\section*{Corner square of a right-angle bend: a four-site model and the continuous sheet}

\subsection*{1. Premises and counting convention}

A flat line of width $w$ makes one sharp right-angle turn. Both arms have width $w$ and uniform sheet resistance $R_s$. Ohm's law is local, the current is steady, and no current crosses the edges of the line.

The two arms overlap in a $w\times w$ square, the \emph{corner square}. Arm lengths $\ell_1,\ell_2$ are counted up to this square, not into it. The arms continue beyond the points where the voltage is read, so that the current there comes from far away.

Lengths are in units of $w$ and potentials in units of $R_sI$, where $I$ is the total current. The reduced potential is $\phi$, and the total reduced current is 1. Current enters through arm A and leaves through arm B.

Let $x$ run along arm A and $y$ across it. Averaging Laplace's equation over $0<y<1$ with insulating edges gives
\begin{equation}
\frac{d^2\langle\phi\rangle}{dx^2}=0,\qquad \frac{d\langle\phi\rangle}{dx}=1 .
\end{equation}
The averaged potential is therefore linear right up to the corner square, even where the current is not uniform. Each arm contributes its length divided by its width. What remains is one number, the drop of the averaged potential between the two open sides of the corner square:
\begin{equation}
\kappa=\langle\phi\rangle_{A}-\langle\phi\rangle_{B},\qquad
R=R_s\left(\frac{\ell_1+\ell_2}{w}+\kappa\right).
\end{equation}

The general statement, derived in Section 4, is
\begin{equation}
\kappa=1-\frac{2\ln 2}{\pi}.
\end{equation}
Sections 2 and 3 replace the sheet by the smallest networks that have a turn and one transverse degree of freedom.

\subsection*{2. Four sites}

\paragraph{Network.} Divide the line into square cells of side $w/2$, two across the width. Put a site at each cell centre and join neighbouring sites by a bond. A bond represents a strip of length $w/2$ and width $w/2$, which is one square, so its reduced resistance is 1. A straight arm of $n$ bonds in two parallel rows has resistance $n/2$, equal to its length $n/2$ in units of $w$. The network thus counts squares correctly in a straight line.

The corner square holds four sites:
\begin{itemize}
\item $O$, at the outer corner;
\item $Q$, at the inner corner;
\item $P$, which with $Q$ faces arm A;
\item $S$, which with $Q$ faces arm B.
\end{itemize}
The bonds $PO$, $OS$, $SQ$, $QP$ form a ring.

\paragraph{Eliminating the arms.} In each arm, split the solution into a uniform part and a remainder. The uniform part carries current $1/2$ in each row and none in the rungs. The remainder decays away from the corner and is driven by the potential difference between the two sites that face the arm. To this difference the arm acts as a semi-infinite ladder of conductance $Y$. Its first section has two row bonds in series, followed by a rung in parallel with the same ladder again:
\begin{equation}
Y=\frac{1}{2+\dfrac{1}{1+Y}}
\;\Rightarrow\; 2Y^2+2Y-1=0
\;\Rightarrow\; Y=\frac{\sqrt3-1}{2}.
\end{equation}
The positive root is taken because the ladder is passive. Both infinite arms are now replaced, without approximation within the network, by

\begin{itemize}
\item a conductance $Y$ in parallel with $PQ$, and another in parallel with $SQ$;
\item currents $+1/2$ into $P$ and $Q$ from arm A;
\item currents $-1/2$ into $S$ and $Q$ from arm B.
\end{itemize}
The two currents at $Q$ cancel. Four sites remain, with current $1/2$ entering at $P$ and leaving at $S$.

\paragraph{Solution.} Reflection in the diagonal $OQ$ exchanges the arms and reverses the current. With the zero of potential on the diagonal,
\begin{equation}
\phi_O=\phi_Q=0,\qquad \phi_S=-\phi_P .
\end{equation}
Current balance at $P$ reads
\begin{equation}
\tfrac12=\phi_P\,(1+1+Y)
\;\Rightarrow\;
\phi_P=\frac{1}{4+2Y}=\frac{1}{3+\sqrt3}=\frac12-\frac{1}{2\sqrt3}.
\end{equation}
The open side of the corner square lies half a bond beyond $P$ and $Q$. The averaged potential there is $\phi_P/2$ plus the drop of current $1/2$ across resistance $1/2$:
\begin{equation}
\langle\phi\rangle_A=\frac{\phi_P}{2}+\frac14 .
\end{equation}
By symmetry $\langle\phi\rangle_B=-\langle\phi\rangle_A$, so
\begin{equation}
\boxed{\;\kappa_{4}=\frac12+\phi_P=1-\frac{1}{2\sqrt3}\;}
\end{equation}
Numerically $\kappa_4=$ 0.711. The corner square counts for less than one square.

\paragraph{Reading the solution.} The bond $PO$ has conductance 1, so $\phi_P$ is also the share of the current that passes the outer site $O$. This share is 0.211; the rest, 0.789, passes $Q$. If all the current were forced through $O$, it would follow the long way round. The two parallel paths and the crowding towards $Q$ lower the resistance.

The arms take part through $Y$. With $Y=0$ the current would be held uniform up to the sites $P,Q$ and $S,Q$, and the same formulas would give $\kappa=3/4$. The finite $Y$ lets the current shift between rows before it reaches the corner, which brings $\kappa$ down to $\kappa_4$.

The remainder in the arm decays by a fixed factor $\lambda$ per bond. The current driven by a difference $d$ is $Yd=(d-\lambda d)/2$, hence
\begin{equation}
\lambda=1-2Y=2-\sqrt3 .
\end{equation}
Two bonds make one width, so the decay factor per width is $\lambda^2=$ 0.0718.

\subsection*{3. The companion network and two bounds}

\paragraph{Sites on the edges.} Now use cells of side $w$ and put sites at their vertices. Again there are two rows, but they lie on the edges of the line. A bond inside the line has conductance 1. A bond along an edge has half a strip beside it and conductance $1/2$. The corner square again has four sites $O,P,Q,S$, now at its four vertices.

The ladder equation changes, because a row bond has resistance 2:
\begin{equation}
Y'=\frac{1}{4+\dfrac{1}{1+Y'}}
\;\Rightarrow\; 4Y'^2+4Y'-1=0
\;\Rightarrow\; Y'=\frac{\sqrt2-1}{2}.
\end{equation}
At $P$ the bond to $O$ has conductance $1/2$ and the bond to $Q$ has conductance 1. Balance gives
\begin{equation}
\tfrac12=\phi_P\left(\tfrac12+1+Y'\right)
\;\Rightarrow\; \phi_P=\frac{1}{2+\sqrt2}.
\end{equation}
The sites $P$ and $Q$ now lie on the open side itself, so $\langle\phi\rangle_A=\phi_P/2$ and
\begin{equation}
\kappa_{4}'=\phi_P=1-\frac{1}{\sqrt2}.
\end{equation}
Numerically $\kappa_4'=$ 0.293.

\paragraph{Contacts.} For the bounds, place equipotential contacts across both arms at $n$ widths from the corner square. A contact adds to each decaying transverse solution a growing partner, whose amplitude vanishes as $n\to\infty$. In the sheet and in both networks, therefore, $R_n/R_s-2n\to\kappa$. An inequality between resistances at every $n$ passes to the values of $\kappa$.

\paragraph{Upper bound.} Thomson's principle: among divergence-free flows with the given total current and no flow through the edges, the actual flow dissipates least. Build a trial flow from the bond currents of Section 2. In each cell let the $x$ component vary linearly between its values $a$ and $b$ on two opposite faces, and treat the $y$ component in the same way. Current balance at the site makes the divergence zero. For a cell scaled to unit side,
\begin{equation}
\int_0^1\left[a+(b-a)u\right]^2du=\frac{a^2+ab+b^2}{3}\le\frac{a^2+b^2}{2}.
\end{equation}
The right side is the dissipation of the two half bonds in the network. Hence the sheet has at most the network's resistance, and $\kappa\le\kappa_4$.

\paragraph{Lower bound.} Dirichlet's principle: among continuous potentials with the given contact values, the actual one gives the least dissipation, which is the squared voltage divided by the resistance. Cut each square of the companion network into two right triangles along a diagonal and interpolate the site potentials linearly. Each triangle has area $1/2$, and its gradient is fixed by the drops along its two legs. A square then contributes half the sum of the squared drops on its four sides. Inner bonds belong to two squares and edge bonds to one, which reproduces the conductances 1 and $1/2$. The trial dissipation equals that of the network, so the sheet has at least the network's resistance, and $\kappa\ge\kappa_4'$. Together,
\begin{equation}
1-\frac{1}{\sqrt2}\;\le\;\kappa\;\le\;1-\frac{1}{2\sqrt3}.
\end{equation}

\subsection*{4. The continuous sheet}

\paragraph{Map.} Put the outer corner at $z=0$ and the inner corner at $z=1+i$, with $z=x+iy$. Arm A extends to $x\to\infty$ and arm B to $y\to\infty$. Let $s$ range over the first quadrant of a complex plane and set
\begin{equation}
z=\frac{2}{\pi}\left(\operatorname{artanh}s+\arctan s\right),\qquad
\frac{dz}{ds}=\frac{4}{\pi}\,\frac{1}{1-s^4}.
\end{equation}
Check the boundary:
\begin{itemize}
\item For $0<s<1$, $z$ is real and runs from 0 to $\infty$: the outer edge of arm A.
\item For $s>1$, approached from inside the quadrant, $\operatorname{artanh}s=\operatorname{artanh}(1/s)+i\pi/2$. So $y=1$, and $x$ falls from $\infty$ to 1: the inner edge of arm A.
\item On the imaginary axis, reflection in the diagonal gives the two edges of arm B.
\end{itemize}
The boundary is traced once, so the quadrant maps one-to-one onto the bend.

\paragraph{Potential.} Take
\begin{equation}
\zeta=\frac{2}{\pi}\operatorname{artanh}(s^2),\qquad \phi=\operatorname{Re}\zeta .
\end{equation}
The outer edge has $-1<s^2<1$ and $\operatorname{Im}\zeta=0$. The inner edge has $|s^2|>1$ with $s^2$ real, and $\operatorname{Im}\zeta=1$. Both edges are streamlines, and the current between them is 1. The bend has been unrolled into a straight strip of unit width.

\paragraph{Offset.} Differentiation gives
\begin{equation}
\frac{d\zeta}{ds}=\frac{4}{\pi}\,\frac{s}{1-s^4},\qquad \frac{d\zeta}{dz}=s .
\end{equation}
Since $z$ and $\zeta$ both vanish at $s=0$,
\begin{equation}
z-\zeta=\frac4\pi\int_0^s\frac{1-s'}{1-s'^4}\,ds'
=\frac4\pi\int_0^s\frac{ds'}{(1+s')(1+s'^2)} .
\end{equation}
The far end of arm A is $s\to1$, where this integral is regular. Partial fractions give
\begin{equation}
\int_0^1\frac{ds}{(1+s)(1+s^2)}
=\frac12\int_0^1\left(\frac1{1+s}+\frac{1-s}{1+s^2}\right)ds
=\frac{\ln2}{4}+\frac{\pi}{8}.
\end{equation}
Far along the arm, therefore, $\phi\to x-\tfrac12-\tfrac{\ln2}{\pi}$. The averaged potential is linear for all $x\ge1$, so this expression gives its value at the open side $x=1$:
\begin{equation}
\langle\phi\rangle_A=\frac12-\frac{\ln2}{\pi}.
\end{equation}
Arm B contributes the opposite value, and
\begin{equation}
\boxed{\;\kappa=1-\frac{2\ln2}{\pi}\;}
\end{equation}
Numerically $\kappa=$ 0.559.

\paragraph{Current density.} The magnitude of the current density, relative to its value far along an arm, is $|d\zeta/dz|=|s|$. It vanishes at the outer corner and diverges at the inner one. For large $s$, integration of $dz/ds$ gives $z-(1+i)\simeq 4/(3\pi s^3)$. At a small distance $\rho$ from the inner corner,
\begin{equation}
|s|\simeq\left(\frac{4}{3\pi\rho}\right)^{1/3}.
\end{equation}
The dissipation inside radius $\rho$ scales as $\int_0^{\rho}\rho'^{-2/3}\rho'\,d\rho'\propto\rho^{4/3}$. The density diverges, but the resistance stays finite.

\subsection*{5. Comparison}

\paragraph{Current sharing.} On the diagonal put $s=re^{i\pi/4}$. The fractional distance $p$ from outer to inner corner is
\begin{equation}
p(r)=\frac{2\sqrt2}{\pi}\int_0^r\frac{dr'}{1+r'^4},
\end{equation}
and the share of current crossing the diagonal between the outer corner and this point is
\begin{equation}
f(r)=\frac2\pi\arctan r^2 .
\end{equation}
The cell of site $O$ covers the outer half of the diagonal. The sheet has $p=1/2$ at $r=$ 0.566, which gives $f=$ 0.198. The four-site share is 0.211.

\paragraph{Transverse decay.} The slowest transverse solution in the sheet is $e^{-\pi x}\cos\pi y$, with factor $e^{-\pi}$ per width. In the companion network $Y'd=(d-\lambda'd)/4$ gives $\lambda'=3-2\sqrt2$ per width.

\begin{center}
\begin{tabular}{lccc}
 & closed form of $\kappa$ & $\kappa$ & decay per width\\ \hline
sites on edges & $1-1/\sqrt2$ & 0.293 & 0.172\\
continuous sheet & $1-2\ln2/\pi$ & 0.559 & 0.0432\\
sites in cells & $1-1/(2\sqrt3)$ & 0.711 & 0.0718
\end{tabular}
\end{center}

The networks share three features with the sheet: each arm counts by its squares, the turn adds one number independent of arm length, and that number is below 1. The value of the number depends on the transverse resolution. The cell network exceeds the sheet value of $\kappa$ by 27.3 percent, and the edge network falls below it by 47.6 percent. The sheet value lies between them, as the two principles require.

\subsection*{6. A metal routing line}

Take a model metal line of width 300 nm with arms of 3000 nm and 6000 nm, counted up to the corner square. The assumed sheet resistance is 0.5 $\Omega$. The arms contain 30 squares. With $\kappa$ from the sheet,
\begin{equation}
R=R_s\left(\frac{\ell_1+\ell_2}{w}+1-\frac{2\ln2}{\pi}\right),
\end{equation}
which is 15.28 $\Omega$. The corner square alone contributes 0.279 $\Omega$, as much as a straight piece of length $\kappa w=$ 168 nm.

The centre line crosses the corner square in two steps of $w/2$, so a centre-line count assigns it one full square. That count gives 15.50 $\Omega$, too high by $(2\ln2/\pi)R_s=$ 0.221 $\Omega$. The four-site value gives 15.36 $\Omega$, and the companion network gives 15.15 $\Omega$. The absolute resistances belong to the assumed $R_s$; the numbers of squares do not depend on it.

\subsection*{7. Changing the convention}

The corner term depends on where the arm lengths end. The resistance does not.

\begin{center}
\begin{tabular}{lcc}
arm lengths counted to & corner term & value\\ \hline
near side of corner square & $1-2\ln2/\pi$ & 0.559\\
centre of corner square & $-2\ln2/\pi$ & −0.441\\
far side of corner square & $-1-2\ln2/\pi$ & −1.44
\end{tabular}
\end{center}

Moving both end points by $w/2$ adds one square to the arms and removes one from the corner term. A negative corner term is thus a correction to a longer count, not a negative resistance.

\paragraph{Exercise.} At which point of the diagonal does the current density equal its value far along an arm?

\paragraph{Solution.} The condition is $r=1$. The integral for $p$ gives
\begin{equation}
p(1)=\frac12+\frac{\ln(1+\sqrt2)}{\pi},
\end{equation}
or 0.781 of the way from the outer to the inner corner. Since $p$ increases with $r$, the density on the diagonal is lower than in the arm on the outer side of this point and higher on the inner side.

How does the current crowd towards the inner corner? The plot shows the current density $|s|=r$ of the continuous sheet along the diagonal, relative to its value far along an arm, against the fractional distance $p$. It rises from zero at the outer corner, reaches the arm value at $p=$ 0.781, and climbs steeply as the inner corner is approached.

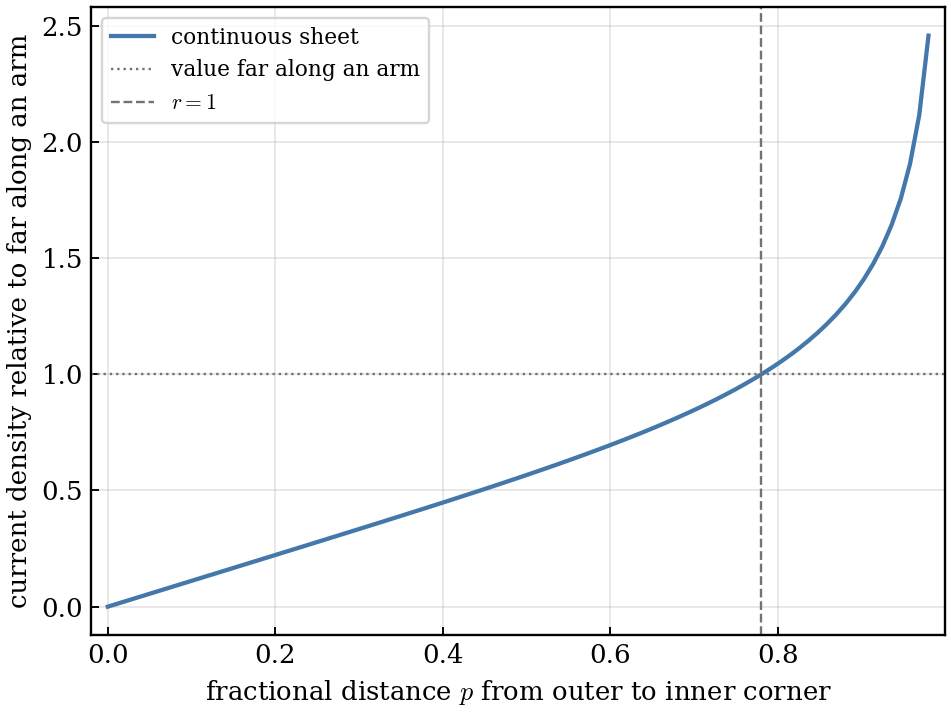

